# Reading a nucleation field from a tilted-field loop

A polycrystalline Co wire is modelled as an infinitely long cylinder with zero net anisotropy. Its assumed parameters are the saturation magnetization $M_s$ = 1.4 × 10⁶ A/m and the exchange stiffness $A$ = 3 × 10⁻¹¹ J/m. The radius is $R$ = 10 nm.

SI units are used, with energy density $A|\nabla\mathbf m|^2$ for exchange and $l_{ex}=\sqrt{2A/(\mu_0M_s^2)}$, here 4.94 nm. The magnetization direction $\mathbf m$ may vary over the cross-section but not along the axis $z$. Two fields must be kept apart:

- The **nucleation field** $H_n$ is the reversed axial field at which the state $\mathbf m=+\hat z$ loses stability.
- The **coercivity** $H_c(\psi)$ is the reversed field, applied along a line at angle $\psi$ to the axis, at which the magnetization component along that line is zero.

A made-up loop at $\psi$ = 75° gives $H_c$ = 1.75 × 10⁵ A/m. What is $H_n$, and which mode starts the axial reversal?

## Wrong attempt

**This solution is wrong.**

1. Coherent rotation starts at $M_s/2$ = 7.00 × 10⁵ A/m, and curling starts at $q^2l_{ex}^2M_s/R^2$ with $q$ = 1.8412.
2. The loop gives the nucleation field: $H_n=H_c(\psi)$ = 1.75 × 10⁵ A/m.
3. This is below $M_s/2$, so the wire reverses by curling.

**Wrong answer:** $H_n$ = 1.75 × 10⁵ A/m, by curling.

## The symptom

Solving the curling formula for the radius gives

$$R=q\,l_{ex}\sqrt{M_s/H_n}.$$

The claimed field would need a radius of 25.7 nm, but the wire has 10 nm. At the actual radius, curling starts at 1.16 × 10⁶ A/m, which is above the coherent threshold.

## The faulty line

Line 2 is at fault. A zero magnetization component along a tilted field can be reached by stable, reversible rotation. It does not prove that a state has become unstable.

## Mended derivation

**Stability condition.** Let $\mathbf m_0$ be a uniform equilibrium and $\boldsymbol\delta\perp\mathbf m_0$ a small deviation. Let $\lambda$ be the component along $\mathbf m_0$ of the applied plus demagnetizing field. Keeping $|\mathbf m|=1$ to second order, the energy change per unit length is

$$\Delta E=\int\left[A|\nabla\boldsymbol\delta|^2+\tfrac12\mu_0M_s\lambda\,\delta^2\right]dS+E_d[\boldsymbol\delta],\qquad E_d\ge0.$$

Here $E_d$ is the magnetostatic self-energy of the deviation. Split $\boldsymbol\delta$ into its cross-sectional mean and a remainder of zero mean. The mean produces a uniform demagnetizing field inside the cylinder, so the two parts do not couple.

For the remainder, the first nonzero Neumann eigenvalue of a disc gives $\int|\nabla\boldsymbol\delta|^2dS\ge(q^2/R^2)\int\delta^2dS$, where $q$ is the first positive root of $J_1'(q)=0$. The remainder is therefore stable if

$$-\lambda<q^2l_{ex}^2M_s/R^2.$$

**Axial field.** Here $-\lambda=H$. The curling mode $\boldsymbol\delta\propto J_1(qr/R)\,\hat{\boldsymbol\varphi}$ has no volume or surface charge, so $E_d=0$, and it attains the bound. A uniform transverse deviation has demagnetizing factor $1/2$ and becomes unstable at $H=M_s/2$. Hence

$$H_n=\min\left(\frac{M_s}{2},\ \frac{q^2l_{ex}^2M_s}{R^2}\right).$$

The two thresholds meet at $R_c=\sqrt2\,q\,l_{ex}$ = 2.60 $l_{ex}$, here 12.9 nm. Curling starts first for $R>R_c$. The present wire lies below $R_c$, so coherent rotation starts first.

The threshold field of each mode under an axial field is plotted against the radius $R$, with $M_s$ = 1.4 × 10⁶ A/m and $A$ = 3 × 10⁻¹¹ J/m held fixed; the lower curve at each radius is $H_n$. At the wire's radius the lower curve is coherent rotation, and it lies well above the loop reading $H_c$. The reading meets the curling curve only at 25.7 nm, the radius implied by the wrong attempt.

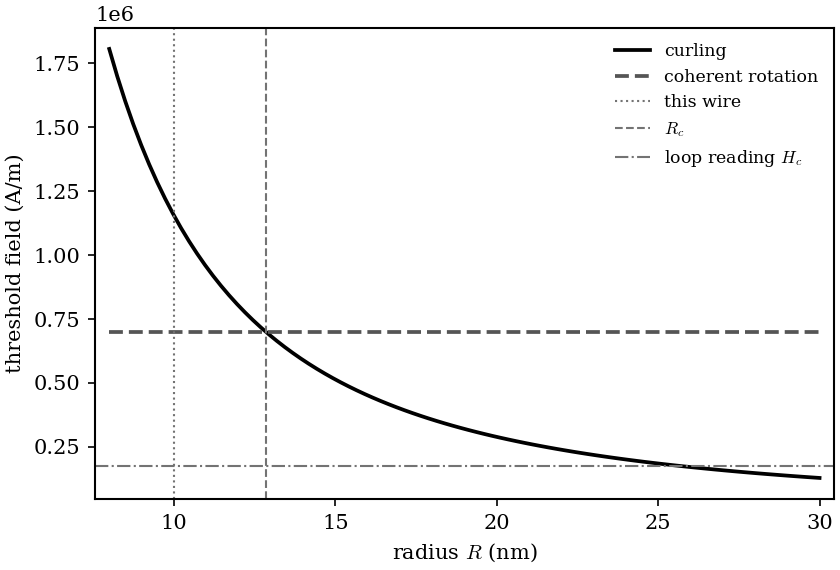

**Tilted field.** Start from $\mathbf m=+\hat z$ at zero field. Apply $\mathbf H=H(\sin\psi\,\hat x-\cos\psi\,\hat z)$ and let $\mathbf m_0=(\sin\theta,0,\cos\theta)$. Torque balance gives

$$H=\frac{M_s\sin\theta\cos\theta}{2\sin(\psi+\theta)},\qquad -\lambda=\frac{M_s\sin\theta\cos\psi}{2\sin(\psi+\theta)}.$$

The component along the field vanishes at $\theta=\pi/2-\psi$, where

$$H_c(\psi)=\tfrac14M_s\sin2\psi.$$

This point must be reached without an earlier instability. On the way, $-\lambda$ rises from zero to $\tfrac12M_s\cos^2\psi$. The uniform deviations are stable if $-\lambda<\tfrac12M_s\cos^2\theta$, and $\cos^2\theta\ge\sin^2\psi$ on this path. For $\pi/4<\psi<\pi/2$ the condition is met. For $R<R_c$ the zero-mean deviations are stable too, because their threshold exceeds $M_s/2$.

The formula gives $H_c$ = 1.75 × 10⁵ A/m at 75°, which reproduces the reading. The wire is still in a stable state there.

**Correct answer:** $H_n=M_s/2$ = 7.00 × 10⁵ A/m, by coherent rotation.

## Size of the error

For this model wire, the true nucleation field divided by the wrong one is

$$\frac{M_s/2}{H_c(\psi)}=\frac{2}{\sin2\psi},$$

which equals 4. The wrong attempt thus understates $H_n$ by 75 %. It also names the wrong mode and implies a radius 2.57 times the actual one.